# Appendix: Colour-contrast eigenvalues of a Bayer mosaic with optical cross-talk

## 1. Premises and conventions

Pixels lie on a square lattice with pitch $p$ and carry integer coordinates $(m,n)$, where $m$ counts along a row and $n$ along a column. The colour filters form a Bayer mosaic:

- red (R) where $m$ and $n$ are both even,
- blue (B) where $m$ and $n$ are both odd,
- green where one coordinate is even and the other odd. The green sites with $m$ odd and $n$ even are called $G_1$, those with $m$ even and $n$ odd $G_2$.

The source signal $s(m,n)$ is the mean number of photoelectrons, per exposure, generated anywhere in the silicon by light that has passed the filter of pixel $(m,n)$. Light absorbed in a filter or in the grid between filters generates no photoelectron in the silicon and therefore does not enter $s$. The collected signal $s'(m,n)$ is the mean number of photoelectrons collected by pixel $(m,n)$, whichever filter the light has passed.

The derivation rests on five premises.

1. **Leakage after the filter.** Of the photoelectrons counted in $s(m,n)$, a fraction $c$ is generated in each of the four nearest neighbours, and the remaining fraction $1-4c$ in pixel $(m,n)$ itself. Each photoelectron is collected by the pixel in which it is generated.
2. **Uniform leakage.** The fraction $c$ is the same for all pixels, all filter colours and all four directions.
3. **Linearity.** The collected signal is the sum of the contributions from all source pixels.
4. **Flat field.** The illumination has the same intensity, spectrum and angular distribution at every pixel, and all filters of one colour are alike. The source signal then takes three values: $R$, $G$ and $B$.
5. **Interior pixels.** Every pixel considered has four nearest neighbours, as have those neighbours.

Since no fraction may be negative, $0\le c\le 1/4$.

The term *white* denotes equal source signals, $R=G=B$. Contrasts are differences of signals, in electrons:

$$
E=R-B,\qquad D=\frac{R+B}{2}-G .
$$

Here $E$ is the red–blue contrast, and $D$ is the magenta–green contrast, with magenta represented by the mean of red and blue. The mean signal over one Bayer cell of four pixels is

$$
Y=\frac{R+2G+B}{4}.
$$

Primes denote the same combinations formed from collected signals.

## 2. From the leakage rule to the mixing matrix

A pixel keeps the fraction $1-4c$ of its own source signal and receives the fraction $c$ of the source signal of each neighbour. By premises 1 to 3,

$$
s'(m,n)=(1-4c)\,s(m,n)+c\,\big[s(m+1,n)+s(m-1,n)+s(m,n+1)+s(m,n-1)\big].
$$

A step to a nearest neighbour changes the parity of exactly one coordinate. The neighbours of each kind of pixel follow.

| Pixel | Two neighbours in the row | Two neighbours in the column |
|---|---|---|
| R | $G_1$, $G_1$ | $G_2$, $G_2$ |
| $G_1$ | R, R | B, B |
| $G_2$ | B, B | R, R |
| B | $G_2$, $G_2$ | $G_1$, $G_1$ |

Let the two green source signals first be kept apart. The table then gives

$$
\begin{pmatrix}R'\\G_1'\\G_2'\\B'\end{pmatrix}
=
\begin{pmatrix}
1-4c&2c&2c&0\\
2c&1-4c&0&2c\\
2c&0&1-4c&2c\\
0&2c&2c&1-4c
\end{pmatrix}
\begin{pmatrix}R\\G_1\\G_2\\B\end{pmatrix}.
$$

Subtracting the third row from the second yields

$$
G_1'-G_2'=(1-4c)(G_1-G_2),
$$

because both green pixels receive $2cR+2cB$. In a flat field $G_1=G_2=G$, so that $G_1'=G_2'=G'$. The two green sites stay equal, and three signals suffice:

$$
\begin{aligned}
R'&=(1-4c)R+4cG,\\
G'&=2cR+(1-4c)G+2cB,\\
B'&=4cG+(1-4c)B.
\end{aligned}
$$

In matrix form,

$$
\begin{pmatrix}R'\\G'\\B'\end{pmatrix}
=M\begin{pmatrix}R\\G\\B\end{pmatrix},\qquad
M=\begin{pmatrix}
1-4c&4c&0\\
2c&1-4c&2c\\
0&4c&1-4c
\end{pmatrix}.
$$

The matrix is not symmetric. A red pixel has four green neighbours, whereas a green pixel has two red ones. This difference reflects the two green pixels in each cell, not a directional leak.

## 3. Eigenvalues and eigenvectors

The eigenvalues $\lambda$ satisfy $\det(M-\lambda\,\mathbb 1)=0$. With $x=1-4c-\lambda$, expansion along the first row gives

$$
\begin{aligned}
\det\begin{pmatrix}x&4c&0\\2c&x&2c\\0&4c&x\end{pmatrix}
&=x\,(x^2-8c^2)-4c\,(2c\,x)\\
&=x\,(x^2-16c^2)\\
&=x\,(x-4c)(x+4c).
\end{aligned}
$$

The roots are $x=-4c$, $x=0$ and $x=4c$. Since $\lambda=1-4c-x$, they correspond to

$$
\boxed{\lambda_0=1,\qquad \lambda_1=1-4c,\qquad \lambda_2=1-8c.}
$$

For each eigenvalue, the equation $(M-\lambda\,\mathbb 1)v=0$ fixes the eigenvector up to a factor when $c>0$.

- For $\lambda_0=1$, the first row reads $-4cv_R+4cv_G=0$ and the third $4cv_G-4cv_B=0$. Hence $v_R=v_G=v_B$, and $v_0=(1,1,1)^{\mathsf T}$. The second row, $2cv_R-4cv_G+2cv_B=0$, is satisfied as well.
- For $\lambda_1=1-4c$, the first row reads $4cv_G=0$ and the second $2c(v_R+v_B)=0$. Hence $v_1=(1,0,-1)^{\mathsf T}$.
- For $\lambda_2=1-8c$, the first row reads $4c(v_R+v_G)=0$ and the third $4c(v_G+v_B)=0$. Hence $v_2=(1,-1,1)^{\mathsf T}$. The second row, $2cv_R+4cv_G+2cv_B=0$, is satisfied as well.

For $c>0$ the three eigenvalues differ, so the three eigenvectors form a basis. For $c=0$ the matrix is the identity, and the same basis may be used.

The first eigenvector proves that white is preserved: if $R=G=B$, then $R'=G'=B'=R$. For $c>0$ the eigenvalue 1 is simple, so white signals are the sole nonzero signals left unchanged. If a grey scene produces unequal source signals because the filters differ in transmission, cross-talk therefore changes these signals before any later colour balancing.

## 4. How the contrasts change

An eigenvector is a pattern of signals, whereas a contrast is a number computed from signals. The change of each contrast follows directly from the three mixing equations.

For the red–blue contrast, the green contributions to red and blue cancel:

$$
\begin{aligned}
E'&=R'-B'\\
&=(1-4c)R+4cG-4cG-(1-4c)B\\
&=(1-4c)E.
\end{aligned}
$$

For the magenta–green contrast, the mean of the red and blue signals is

$$
\frac{R'+B'}{2}=(1-4c)\frac{R+B}{2}+4cG,
$$

while the green signal can be written as

$$
G'=(1-4c)G+4c\,\frac{R+B}{2}.
$$

Their difference is

$$
\begin{aligned}
D'&=(1-4c)\left(\frac{R+B}{2}-G\right)-4c\left(\frac{R+B}{2}-G\right)\\
&=(1-8c)D.
\end{aligned}
$$

Half the sum of the same two equations gives the cell mean:

$$
Y'=\frac12\left(\frac{R'+B'}{2}+G'\right)
=\frac12\left(\frac{R+B}{2}+G\right)=Y.
$$

Thus

$$
\boxed{Y'=Y,\qquad E'=(1-4c)E,\qquad D'=(1-8c)D.}
$$

The factors are the fractions of the contrasts that remain. The lost fractions are $4c$ for red–blue and $8c$ for magenta–green. Because $Y$ is unchanged, the relative contrasts $E/Y$ and $D/Y$ are multiplied by the same factors whenever $Y>0$.

The original signals follow from the three combinations:

$$
R=Y+\frac D2+\frac E2,\qquad
G=Y-\frac D2,\qquad
B=Y+\frac D2-\frac E2.
$$

Indeed, $Y+D/2=(R+B)/2$, to which half of $R-B$ is added or from which it is subtracted, and $Y-D/2=G$. The same relations hold for primed quantities. Inserting the changed contrasts gives the collected signals in closed form:

$$
\begin{aligned}
R'&=Y+\frac{1-8c}{2}D+\frac{1-4c}{2}E,\\
G'&=Y-\frac{1-8c}{2}D,\\
B'&=Y+\frac{1-8c}{2}D-\frac{1-4c}{2}E.
\end{aligned}
$$

Cross-talk also changes the balance between the two contrasts. If $E\ne0$ and $c<1/4$,

$$
\frac{D'}{E'}=\frac{1-8c}{1-4c}\,\frac DE .
$$

For $c>0$ the prefactor differs from 1. A colour with both contrasts present is therefore not merely drawn towards white along a straight line in the $(E,D)$ plane; its direction in that plane changes too.

## 5. The same eigenvalues from spatial patterns

The factors can also be obtained on the pixel lattice without the three-colour matrix. Consider the patterns

$$
f_{\alpha\beta}(m,n)=\alpha^m\beta^n,\qquad \alpha,\beta\in\{1,-1\}.
$$

Since $\alpha^{-1}=\alpha$ and $\beta^{-1}=\beta$, each of the two row neighbours carries the value $\alpha f_{\alpha\beta}$, and each of the two column neighbours the value $\beta f_{\alpha\beta}$. The leakage rule multiplies the whole pattern by

$$
\Lambda(\alpha,\beta)=1-4c+2c(\alpha+\beta).
$$

The four cases are

$$
\Lambda(1,1)=1,\qquad
\Lambda(-1,1)=\Lambda(1,-1)=1-4c,\qquad
\Lambda(-1,-1)=1-8c.
$$

A flat-field Bayer signal is a sum of these patterns:

$$
s(m,n)=Y+\frac D2(-1)^{m+n}+\frac E4\left[(-1)^m+(-1)^n\right].
$$

This expression is verified site by site. At a red site all three alternating signs are $+1$, which gives $Y+D/2+E/2=R$. At a blue site $(-1)^{m+n}=1$ and the other two signs are $-1$, which gives $Y+D/2-E/2=B$. At a green site $(-1)^{m+n}=-1$ and the bracket vanishes, which gives $Y-D/2=G$.

The origin of the factors is now visible. The magenta–green contrast is a checkerboard: all four neighbours of a pixel have the opposite sign. The pixel loses $4c$ of its own value and receives another $-4c$, a total change of $-8c$. The red–blue contrast consists of stripes: two neighbours have the same sign and two the opposite sign. Their contributions cancel, leaving the loss of $4c$.

The four-site cell has four eigenvalues, with $1-4c$ occurring twice. The sum of the two stripe patterns carries $R-B$, and their difference carries $G_1-G_2$. The latter vanishes in a flat field, which leaves the three eigenvalues of $M$.

## 6. Recovery of the source signals

The determinant of $M$ is the product of its eigenvalues,

$$
\det M=(1-4c)(1-8c).
$$

Within $0\le c\le1/4$, the mixing can be inverted unless $c=1/8$ or $c=1/4$. At $c=1/8$ the magenta–green contrast is erased. At $c=1/4$ the red–blue contrast is erased. For $1/8<c\le1/4$, the factor $1-8c$ is negative, so a nonzero magenta–green contrast changes sign.

The magenta–green line falls twice as steeply as the red–blue line and crosses zero at $c=1/8$, whereas the red–blue line reaches zero only at $c=1/4$. Plotted are the three eigenvalues of $M$ against the leakage fraction $c$ over its whole allowed range; they depend on no other parameter.

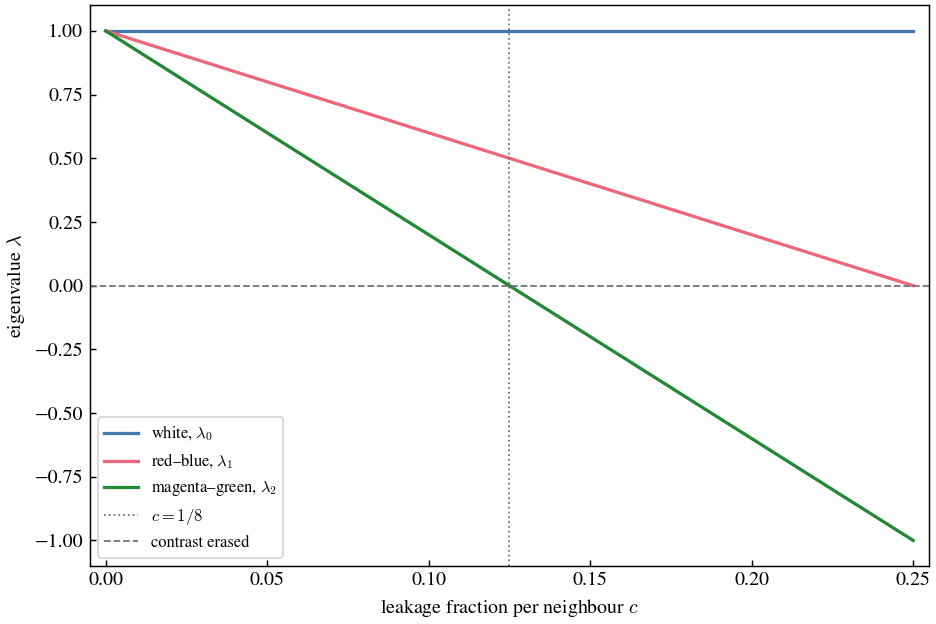

When the inverse exists, division of each contrast by its factor gives

$$
\begin{aligned}
R&=Y'+\frac{D'}{2(1-8c)}+\frac{E'}{2(1-4c)},\\
G&=Y'-\frac{D'}{2(1-8c)},\\
B&=Y'+\frac{D'}{2(1-8c)}-\frac{E'}{2(1-4c)}.
\end{aligned}
$$

These equations recover mean signals. The noise of a single exposure requires a further premise.

## 7. Shot noise of the contrasts

Let the numbers of photoelectrons produced by light through different filters be independent Poisson variables with means $s(m,n)$. Let each photoelectron be assigned independently to one of its five possible pixels with the probabilities of premise 1. Dark current and read noise are set to zero.

For one source with mean $s$, let $k_i$ electrons go to destination $i$ with probability $q_i$, where $\sum_i q_i=1$ and $N=\sum_i k_i$. The joint probability is

$$
e^{-s}\frac{s^N}{N!}\,\frac{N!}{\prod_i k_i!}\prod_i q_i^{k_i}
=\prod_i e^{-q_i s}\frac{(q_i s)^{k_i}}{k_i!}.
$$

It factorises, so the numbers sent to different destinations are independent Poisson variables. Sums of independent Poisson variables are again Poisson variables. Each pixel therefore collects a Poisson number with mean and variance $s'$, and different pixels collect independent numbers.

In one Bayer cell, the measured magenta–green contrast is

$$
\hat D=\frac{N_R+N_B-N_{G_1}-N_{G_2}}{2}.
$$

Its mean is $D'$, and its variance is

$$
\operatorname{Var}\hat D=\frac{R'+B'+2G'}{4}=Y'=Y.
$$

The leakage leaves this variance unchanged while it multiplies the mean by $1-8c$. For $Y>0$ the signal-to-noise ratio is

$$
\mathrm{SNR}_D=\frac{|1-8c|\,|D|}{\sqrt Y}.
$$

For the red–blue contrast $\hat E=N_R-N_B$, the mean is $(1-4c)E$ and the variance is $R'+B'=2Y+(1-8c)D$. When this variance is positive,

$$
\mathrm{SNR}_E=\frac{(1-4c)\,|E|}{\sqrt{2Y+(1-8c)D}}.
$$

Division of a measured contrast by its nonzero eigenvalue multiplies its mean and its standard deviation by factors of equal magnitude. The correction restores the mean contrast but leaves its signal-to-noise ratio unchanged.

## 8. Numerical illustration

Consider a model pixel with pitch $p=$ 1.4 µm and a filter-isolation grid. The leakage that remains with the grid in place is $c=$ 0.015 to each nearest neighbour. The eigenvalues are

- $\lambda_0=1$ for white,
- $\lambda_1=1-4c=$ 0.940 for red–blue contrast,
- $\lambda_2=1-8c=$ 0.880 for magenta–green contrast.

The pitch does not enter these factors. It sets the period $2p=$ 2.8 µm of the mosaic along rows and columns, and it sets the number of electrons for a given exposure.

The exposure is described by assumed source signals per pixel area of 600 µm⁻² for red, 1000 µm⁻² for green and 400 µm⁻² for blue. Multiplication by $p^2$ gives the source signals $R$, $G$ and $B$. The formulas of Section 4 then give the collected signals.

| Quantity | Source signal (electrons) | Collected signal (electrons) |
|---|---:|---:|
| Red | 1176.0 | 1223.0 |
| Green | 1960.0 | 1901.2 |
| Blue | 784.0 | 854.6 |
| Cell mean $Y$ | 1470.0 | 1470.0 |
| Red–blue contrast $E$ | 392.0 | 368.5 |
| Magenta–green contrast $D$ | -980.0 | -862.4 |

The negative sign of $D$ means that green exceeds the mean of red and blue. Leakage raises the red and blue signals and lowers the green signal, while the cell mean stays the same. The red–blue contrast loses 6.0 % of its value, and the magenta–green contrast loses 12.0 %.

With the shot-noise premises of Section 7, the signal-to-noise ratio of the magenta–green contrast in one cell falls from 25.6 without leakage to 22.5 with it. For the red–blue contrast it falls from 8.85 to 8.08. These electron numbers and signal-to-noise ratios belong to the assumed exposure; the contrast factors follow from $c$ alone.